# Centre-to-edge voltage drop in a thin plating seed

A disk-shaped seed of radius $R$ and sheet resistance $R_s$ is contacted around its whole rim and plated at uniform current density $i$. The potential drop inside the metal is then

$$\Delta V=\phi(0)-\phi(R)=\frac{iR_sR^2}{4}=\frac{IR_s}{4\pi},\qquad I=\pi R^2 i .$$

Here $i>0$ is the size of the cathodic current density: conventional current enters the metal from the electrolyte and leaves at the rim. The potential $\phi$ is that of the metal.

## The case

A wafer of diameter 300 mm carries a continuous metal liner of thickness $t=$ 5 nm and is plated at 1 mA/cm². The liner takes the place of a ruthenium liner, but it is a model metal with two assumed parameters: a bulk resistivity $\rho_0=$ 80 Ω nm and a bulk mean free path $\lambda=$ 7 nm. The voltages below therefore belong to the model, not to ruthenium. The layer beneath the liner is taken as insulating, and the deposit as too young to carry current along the wafer.

## An attempt that is wrong

**This attempt reaches a wrong answer.**

1. The sheet resistance is the bulk resistivity divided by the thickness:

   $$R_s=\frac{\rho_0}{t},$$

   which gives 16 Ω per square.

2. The total current is $I=\pi R^2 i=$ 0.707 A.

3. The drop is $\Delta V=IR_s/(4\pi)=$ 0.900 V. **(Wrong.)**

## The symptom

The bulk resistivity credits electrons with a mean free path $\lambda$ in every direction of travel. Take an electron that moves at an angle $\theta$ to the film normal. The longest straight path that fits between the two surfaces is $t/|\cos\theta|$. This is shorter than $\lambda$ whenever $|\cos\theta|>t/\lambda$, which here means every direction within 44.4° of the normal. For these electrons the attempt assumes an average path longer than the longest one the film can hold.

## The faulty line

The fault is in step 1, $R_s=\rho_0/t$. If the surfaces randomise the direction of travel, they cut short the paths over which electrons gain energy from the field. The sheet resistance must then be

$$R_s=\frac{\rho_f}{t},$$

with a film resistivity $\rho_f$ that depends on $t/\lambda$. Steps 2 and 3 use the correct disk formula with a wrong input.

## The mended derivation

### Film resistivity

The premises are a spherical Fermi surface, classical electron paths, the bulk mean free path $\lambda$ inside the film, and two surfaces that scatter diffusely. A diffusely scattered electron starts again without drift. The field along the film is weak and uniform over the distances an electron travels between such events.

Let $L$ be the mean path an electron has covered since its last randomising event, and $n_x$ the component of its direction along the field. The field shifts the occupation of that direction in proportion to the energy gained, hence to $n_xL$. The current contributes another factor $n_x$. The conductivity is thus proportional to the average of $n_x^2L$ over directions and depth.

In the bulk, $L=\lambda$ and $\langle n_x^2\rangle=1/3$, so

$$\frac{\sigma_f}{\sigma_0}=\frac{3\langle n_x^2L\rangle}{\lambda}.$$

Consider an electron at depth $z$ moving away from the surface $z=0$, with $u=\cos\theta>0$. Its path back to that surface is $z/u$. The chance of having covered a length $s$ without an interior collision is $e^{-s/\lambda}$, so

$$L=\int_0^{z/u}e^{-s/\lambda}\,ds=\lambda\left(1-e^{-z/(u\lambda)}\right).$$

Electrons moving the other way contribute equally by reflection. Averaging $n_x^2$ over the azimuth gives $(1-u^2)/2$, and therefore

$$\frac{\sigma_f}{\sigma_0}=\frac32\int_0^1(1-u^2)\,\frac1t\int_0^t\left(1-e^{-z/(u\lambda)}\right)dz\,du .$$

With $\kappa=t/\lambda$, the depth integral leaves

$$\frac{\rho_0}{\rho_f}=\frac{\sigma_f}{\sigma_0}=1-\frac{3}{2\kappa}\int_0^1(u-u^3)\left(1-e^{-\kappa/u}\right)du .$$

This is the Fuchs–Sondheimer result for diffuse surfaces. For the liner, $\kappa=$ 0.714 and $\rho_f/\rho_0=$ 1.65. The film resistivity is 132 Ω nm, and the sheet resistance is 26.4 Ω per square.

### Potential across the disk

Let $K(r)$ be the outward current per unit width in the liner. All current that enters inside radius $r$ must cross the circle of that radius:

$$2\pi rK=\pi r^2i\quad\Rightarrow\quad K=\frac{ir}{2}.$$

Ohm's law for the sheet is $K=-(1/R_s)\,d\phi/dr$. Hence

$$\frac{d\phi}{dr}=-\frac{iR_sr}{2},\qquad \phi(r)-\phi(R)=\frac{iR_s}{4}\left(R^2-r^2\right).$$

At $r=0$ this gives $\Delta V=iR_sR^2/4$. Substituting $i=I/(\pi R^2)$ gives $IR_s/(4\pi)$.

The dissipated power checks the factor 4. Integrating the sheet loss gives

$$P=\int_0^R R_sK^2\,2\pi r\,dr=\frac{\pi R_si^2R^4}{8}=\frac{I\,\Delta V}{2}.$$

The factor $1/2$ agrees with the potential profile, whose area average above the rim is $\Delta V/2$.

With the mended sheet resistance, **the centre-to-edge drop is 1.48 V**, and the centre is at the higher metal potential.

## Size of the error

The bulk value misses 0.584 V of the drop. It is 39.4 % below the mended answer. Since $\Delta V$ is proportional to $R_s$, this percentage depends on neither the wafer radius nor the current density.

The same model gives the following values for thicker films at the same current density:

| Thickness (nm) | $\rho_f/\rho_0$ | Drop from bulk resistivity (V) | Mended drop (V) | Shortfall (%) |
|---:|---:|---:|---:|---:|
| 5 | 1.65 | 0.900 | 1.48 | 39.4 |
| 10 | 1.32 | 0.450 | 0.593 | 24.1 |
| 20 | 1.15 | 0.225 | 0.259 | 13.0 |
| 40 | 1.07 | 0.113 | 0.120 | 6.56 |

At 10 nm the thickness exceeds $\lambda$, yet an error remains: electrons near a surface still have shortened paths. A thickness above the mean free path does not by itself justify the bulk resistivity.

The mended drop pulls away from the bulk-resistivity drop as the liner gets thinner, and the gap is already open to the right of the line $t=\lambda$. Both drops are plotted against the thickness $t$, with the wafer diameter fixed at 300 mm, the current density at 1 mA/cm², $\rho_0$ at 80 Ω nm and $\lambda$ at 7 nm.

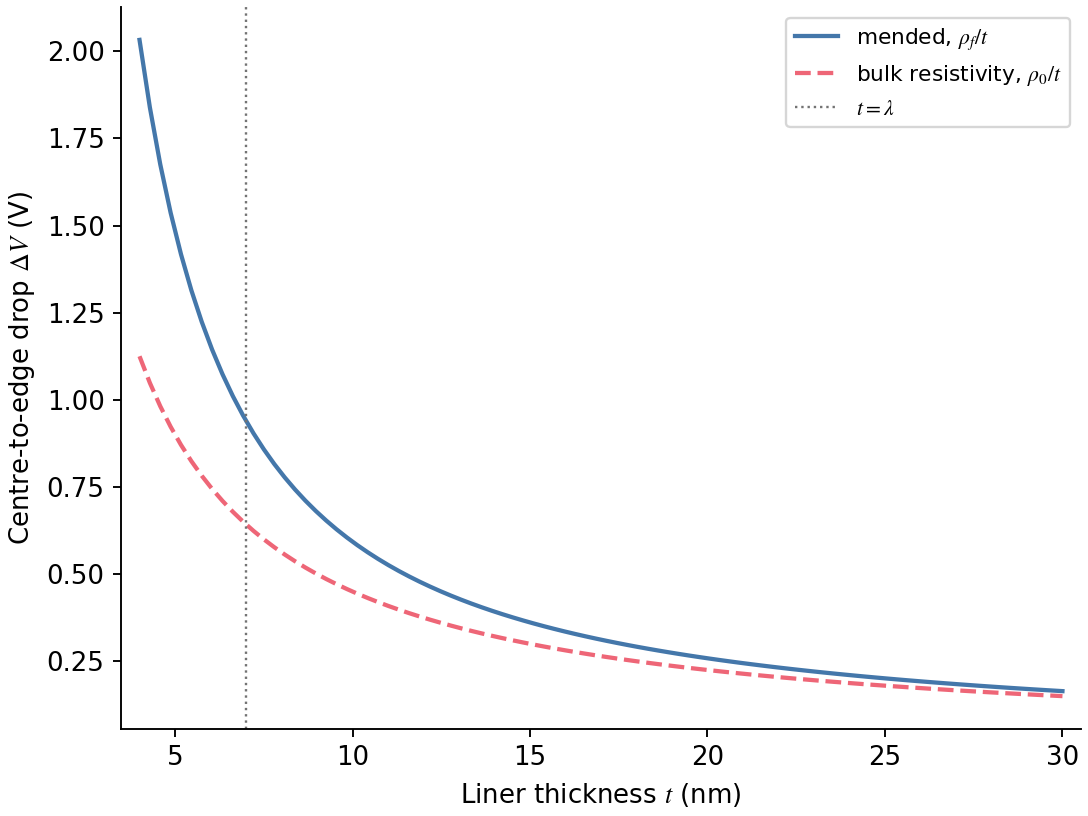

For a hand estimate at large $\kappa$, drop the exponential in the integral. Since $\int_0^1(u-u^3)\,du=1/4$,

$$\frac{\rho_f}{\rho_0}\approx\frac{1}{1-3\lambda/(8t)} .$$

The dropped term raises $\sigma_f/\sigma_0$ by less than $3e^{-\kappa}/(8\kappa)$, because $e^{-\kappa/u}<e^{-\kappa}$ for $0<u<1$.

## What the drop means for uniform plating

Suppose the electrode kinetics and the electrolyte composition at the surface are the same across the wafer, and that the current density rises steadily with the cathodic driving voltage. Equal current density then requires an equal difference between the metal potential and the adjacent electrolyte potential. The electrolyte potential next to the centre must therefore exceed that next to the rim by the same $\Delta V$. For the model liner, a cell designed with the bulk resistivity would provide 0.900 V of this difference where 1.48 V is needed.